# Energy diffusion length at zero current: the parabolic-band assumption

## Statement

A plane at $x=0$ holds the electrons of a uniform semiconductor slightly above the lattice temperature $T_L$. No particle current flows. In a parabolic band with momentum relaxation time $\tau\propto E^{r}$, $r>-5/2$, the excess temperature decays as $e^{-|x|/L_p}$ with

$$L_p^2=\frac{2}{3}\left(\frac52+r\right)D\,\tau_w,\qquad D=\frac{kT_L\mu}{q}.$$

Here $\mu$ is the low-field mobility at $T_L$, $q>0$ the elementary charge and $\tau_w$ the energy relaxation time. For acoustic phonon scattering, $r=-1/2$ and $L_p^2=\tfrac43D\tau_w$.

The assumption examined here is the parabolic band. Let it be replaced by the Kane form

$$\gamma(E)=E(1+\alpha E)=\sum_i\frac{\hbar^2k_i^2}{2m_i},\qquad \beta=\alpha kT_L,$$

with energy $E$ and wave vector $k_i$ measured from the valley minimum. For acoustic phonon scattering, and with $\mu$ and $\tau_w$ held at the same values, the length becomes

$$L^2=\frac43D\tau_w\left[1-11\beta+O(\beta^2)\right],\qquad L=L_p\left[1-\frac{11}{2}\beta+O(\beta^2)\right].$$

For a model of n-type silicon at 300 K with an assumed $\alpha$ of 0.5 eV$^{-1}$, $\beta$ is 0.0129. The first correction lowers $L^2$ by 14.2 % and $L$ by 7.11 %. The full Kane integrals lower them by 12.0 % and 6.19 %.

## Premises and conventions

1. The electrons are nondegenerate. The part of their distribution that is even in wave vector is a heated Maxwellian, $f_0=A(x)\,e^{-E/kT(x)}$.
2. The odd part $f_1$ follows from a relaxation time $\tau(E)$, to first order in the gradients and in the force.
3. The mean energy per electron, $w$, relaxes to its lattice value $w_L$ at the rate $(w-w_L)/\tau_w$, with constant $\tau_w$.
4. The state is steady, the undisturbed density $n$ is uniform, and $T-T_L$ is kept to first order.
5. Acoustic phonon scattering is treated as elastic and isotropic, with an energy-independent squared matrix element. Its rate is then proportional to the density of final states $g(E)$ in the valley, so $\tau\propto1/g$.
6. The valleys are the six equivalent ellipsoids on the cube axes, and they share the same $A$ and $T$.

The kinetic-energy flux is called $S$, the particle flux $\Phi$ and the force on an electron $F$, all along $x$. The reduced energy is $u=E/kT_L$.

## Proof for a general band

**The two fluxes.** The relaxation-time form of the steady Boltzmann equation gives

$$f_1=-\tau v_x\left(\frac{\partial f_0}{\partial x}+F\frac{\partial f_0}{\partial E}\right)
=-\tau v_xf_0\left(a+\frac{E}{kT^2}\frac{dT}{dx}\right),\qquad a=\frac{1}{A}\frac{dA}{dx}-\frac{F}{kT}.$$

Define the moments

$$K_s=\int_0^\infty g\,\langle v_x^2\rangle\,\tau\,E^s f_0\,dE,$$

where the angle brackets denote the average over a surface of constant energy and over the valleys. Then

$$\Phi=-K_0a-\frac{K_1}{kT^2}\frac{dT}{dx},\qquad
S=-K_1a-\frac{K_2}{kT^2}\frac{dT}{dx}.$$

**Zero current.** The condition $\Phi=0$ fixes $a=-(K_1/K_0)(dT/dx)/(kT^2)$. Inserting it in $S$ gives

$$S=-\kappa\frac{dT}{dx},\qquad \kappa=\frac{1}{kT^2}\left(K_2-\frac{K_1^2}{K_0}\right).$$

In a uniform sample at uniform temperature, $a=-F/kT$ and $\Phi=K_0F/kT$. By the definition of mobility this flux is $n\mu F/q$, so $K_0=n\mu kT/q$. At $T=T_L$ it follows that

$$\kappa=nkD\,\Lambda,\qquad \Lambda=\operatorname{Var}_t(u).$$

The variance $\operatorname{Var}_t$ is taken with the transport weight $g\langle v_x^2\rangle\tau\,e^{-u}$, normalised to unit area.

**The energy balance.** The heating term $F\Phi$ vanishes, so

$$\frac{dS}{dx}=-\frac{n(w-w_L)}{\tau_w}.$$

The mean energy is $w=\int Eg\,e^{-E/kT}dE\big/\int g\,e^{-E/kT}dE$. Differentiating this quotient with respect to $T$ gives

$$\frac{dw}{dT}=kC,\qquad C=\operatorname{Var}_g(u)\quad\text{at }T=T_L,$$

with the weight $g\,e^{-u}$, again normalised. For $\theta=T-T_L$ the linear balance away from the plane is

$$nkD\Lambda\,\frac{d^2\theta}{dx^2}=\frac{nkC}{\tau_w}\,\theta.$$

A change of density multiplies $\theta$ or its derivative and is therefore of second order. The solution that stays bounded on both sides is $\theta=\theta_0e^{-|x|/L}$, with

$$\boxed{L^2=\frac{\Lambda}{C}\,D\,\tau_w}$$

At given $\mu$ and $\tau_w$, the band shape thus enters through two variances: one of the energies that carry the flux, one of the energies that store the heat.

**The parabolic case.** Here $g\propto u^{1/2}$, $\langle v_x^2\rangle\propto u$ and $\tau\propto u^r$. Both weights have the gamma form $u^{p-1}e^{-u}$, whose variance is $p$. The transport weight has $p=5/2+r$ and the density weight has $p=3/2$. Hence $\Lambda=5/2+r$ and $C=3/2$, which proves the formula for $L_p$.

## Where the assumption enters

The parabolic band is used in three places: in the velocity, in the density of states, and in the scattering time, because $\tau$ contains the density of final states. The steps up to the boxed formula do not use it.

For the Kane band, write $\gamma'=d\gamma/dE=1+2\alpha E$. The velocity components are $v_i=\hbar k_i/(m_i\gamma')$. The scaling $k_i=\sqrt{m_i}\,\kappa_i$ turns each energy ellipsoid into a sphere. Averaging over that sphere and over the six valleys gives

$$\langle v_x^2\rangle=\frac{2\gamma}{3m_c\gamma'^2},\qquad
\frac1{m_c}=\frac13\left(\frac1{m_1}+\frac1{m_2}+\frac1{m_3}\right),\qquad g\propto\gamma^{1/2}\gamma'.$$

The masses therefore enter as constant factors, which cancel from both normalised weights. Since $\tau\propto1/g$, the product $g\tau$ is independent of energy. The weights are

$$\text{transport: }\ \frac{\gamma}{\gamma'^2}e^{-u}\propto u\,\frac{1+\beta u}{(1+2\beta u)^2}\,e^{-u},$$

$$\text{density: }\ \gamma^{1/2}\gamma'e^{-u}\propto u^{1/2}(1+\beta u)^{1/2}(1+2\beta u)\,e^{-u}.$$

## The first correction

To first order in $\beta$ the two weights are

$$u\,(1-3\beta u)\,e^{-u}\qquad\text{and}\qquad u^{1/2}\left(1+\tfrac52\beta u\right)e^{-u}.$$

Both have the form $u^{p-1}(1+bu)e^{-u}$ with small $b$. Because $1+bu=e^{bu}+O(b^2)$, this is to first order a gamma weight with a changed decay rate, $u^{p-1}e^{-(1-b)u}$. Its area and variance are

$$\frac{\Gamma(p)}{(1-b)^p}=\Gamma(p)\,(1+pb)+O(b^2),\qquad
\frac{p}{(1-b)^2}=p\,(1+2b)+O(b^2).$$

The transport weight has $p=2$ and $b=-3\beta$. The density weight has $p=3/2$ and $b=\tfrac52\beta$. Therefore

$$\Lambda=2\,(1-6\beta)+O(\beta^2),\qquad C=\tfrac32\,(1+5\beta)+O(\beta^2),$$

$$\frac{\Lambda}{C}=\frac43\,(1-11\beta)+O(\beta^2).$$

This proves the corrected length. The two changes act in the same direction: the flux is carried by a narrower range of energies, and each electron stores more heat per kelvin. Both shorten the decay.

**Separation of the sources.** Suppose the Kane velocity and density of states are used, but the power law $\tau\propto E^{-1/2}$ is retained. The transport weight is then

$$u\,\frac{(1+\beta u)^{3/2}}{1+2\beta u}\,e^{-u}=u\left(1-\tfrac12\beta u\right)e^{-u}+O(\beta^2),$$

so $\Lambda=2(1-\beta)$ to first order. The coefficient 11 thus splits into three parts:

| Source | Reduction of $L^2$ | Value at 300 K, in % |
|---|---:|---:|
| Velocity and density of states in the flux | $\beta$ | 1.29 |
| Density of final states in $\tau$ | $5\beta$ | 6.46 |
| Heat capacity of the electrons | $5\beta$ | 6.46 |
| Sum | $11\beta$ | 14.2 |

A simulation that takes the Kane band into account in $w(T)$ but keeps $\Lambda=2$ captures $5\beta$ of the $11\beta$. One that corrects $\Lambda$ fully but keeps $w=\tfrac32kT$ captures $6\beta$.

## Size in the silicon model

The relative correction at given $\mu$ and $\tau_w$ depends on $\beta$ alone. To state lengths, the model takes an assumed mobility of 1000 cm$^2$ V$^{-1}$ s$^{-1}$ and an assumed energy relaxation time of 0.3 ps. The diffusion constant is then 25.9 cm$^2$ s$^{-1}$.

The two relaxation times of this model can be compared with an assumed conductivity mass $m_c$ of 0.26 electron masses. The momentum relaxation time estimated from $m_c\mu/q$ is 0.148 ps, more than a third of $\tau_w$. The first order in the gradients is therefore a premise here and does not follow from a wide separation of time scales.

The next table compares the first correction with direct integration of the two Kane weights.

| Quantity | Parabolic | First order in $\beta$ | Full Kane weights |
|---|---:|---:|---:|
| $\Lambda$ | 2 | 1.84 | 1.87 |
| $C$ | 3/2 | 1.60 | 1.59 |
| $L^2/L_p^2$ | 1 | 0.858 | 0.880 |
| $L$ in nm | 32.2 | 29.9 | 30.2 |

The first-order term has the correct sign and overstates the reduction of $L^2$. The higher orders together return 2.22 percentage points of $L_p^2$.

How does the first correction depart from the full Kane result as the band becomes less parabolic? The plot shows both values of $L^2/L_p^2$ against $\alpha$ at 300 K, with $\mu$ and $\tau_w$ held fixed. The curves start with the same slope, but the full result bends upward and the first-order line overstates the reduction more and more.

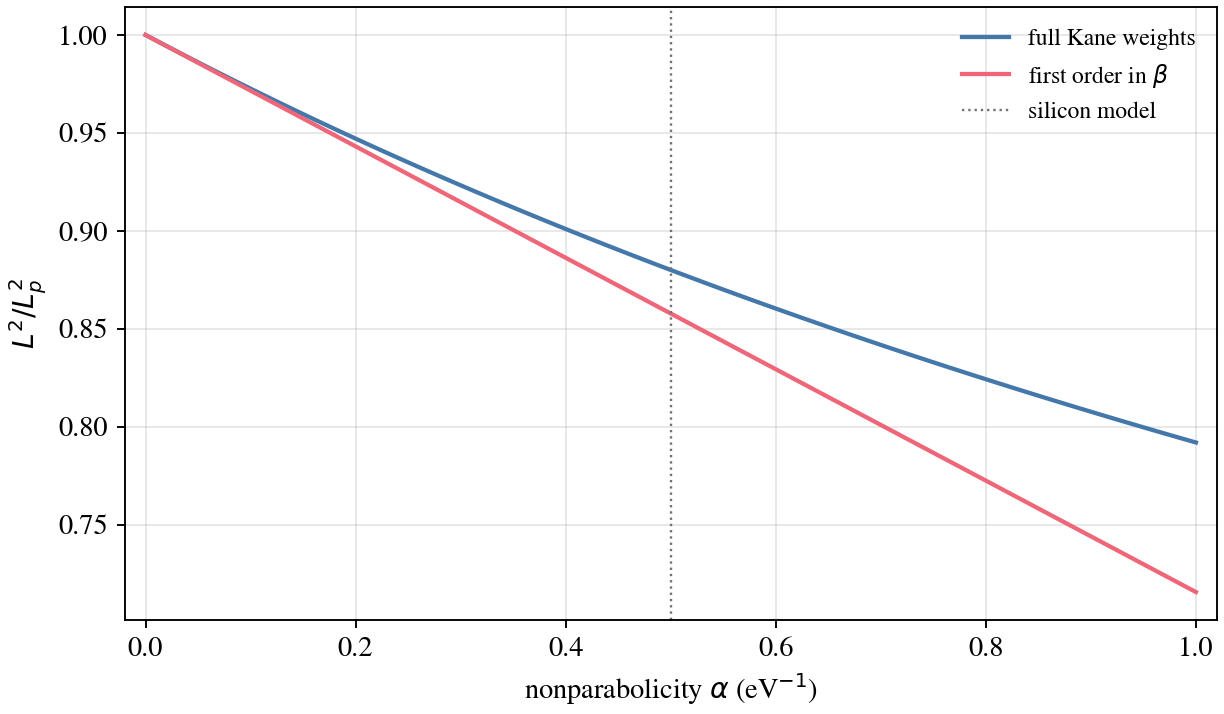

**Effect on a temperature profile.** Let both profiles start from the same $\theta_0$. At distance $x$, the ratio of the parabolic prediction to the Kane prediction is

$$\frac{\theta_p}{\theta}=\exp\left[\frac{x}{L_p}\left(\frac{L_p}{L}-1\right)\right].$$

With the full Kane value of $L$, this ratio is 1.22 at $x=3L_p$. The relative error of the parabolic profile grows with distance because the decay rate itself is wrong.

**Effect on a fitted relaxation time.** If $L$ and $\mu$ are given and $\tau_w$ is obtained from the parabolic formula, the result is $\tau_w$ multiplied by $L^2/L_p^2$. In this model the fitted time is too short by 12.0 %.

## Comparison with a grid error

A uniform grid of spacing $h$ with the central second difference replaces the parabolic balance by

$$\theta_{j+1}-2\theta_j+\theta_{j-1}=\frac{h^2}{L_p^2}\,\theta_j.$$

The decaying solution $\theta_j=\theta_0e^{-jh/L_h}$ requires $4\sinh^2(h/2L_h)=h^2/L_p^2$, hence

$$L_h=\frac{h}{2\operatorname{asinh}(h/2L_p)}.$$

Since $\operatorname{asinh}z<z$ for $z>0$, the grid lengthens the decay. At $h=L_p/2$ the excess is 1.02 %, less than a quarter of the shortening by the Kane band in this model. As $h\to0$, $L_h$ tends to $L_p$, not to $L$. Refining the grid removes the first error and leaves the band error in place.

## If the phonon coupling is held fixed

The coefficient 11 belongs to a comparison at equal mobility. A different comparison keeps the band-edge masses, the phonon matrix element and $\tau_w$ fixed while $\alpha$ is raised from zero. The mobility then changes as well.

From $\mu=qK_0/(nkT_L)$, the mobility is proportional to the area of the transport weight divided by that of the density weight. The area rule above gives the factors $1-6\beta$ and $1+\tfrac{15}{4}\beta$, so

$$\frac{\mu}{\mu_p}=1-\frac{39}{4}\beta+O(\beta^2),$$

where $\mu_p$ is the parabolic mobility for the same coupling. Multiplying by the factor at equal mobility gives

$$\frac{L^2}{L_p^2}=1-\frac{83}{4}\beta+O(\beta^2),$$

with $L_p$ now evaluated from $\mu_p$. In the silicon model the first-order reduction of $L^2$ is 26.8 %, and the full Kane weights give 22.0 %.

The two coefficients answer different questions. If the mobility is prescribed as an input, $11\beta$ applies. If it is calculated from the phonon coupling with a parabolic band, $\tfrac{83}{4}\beta$ applies.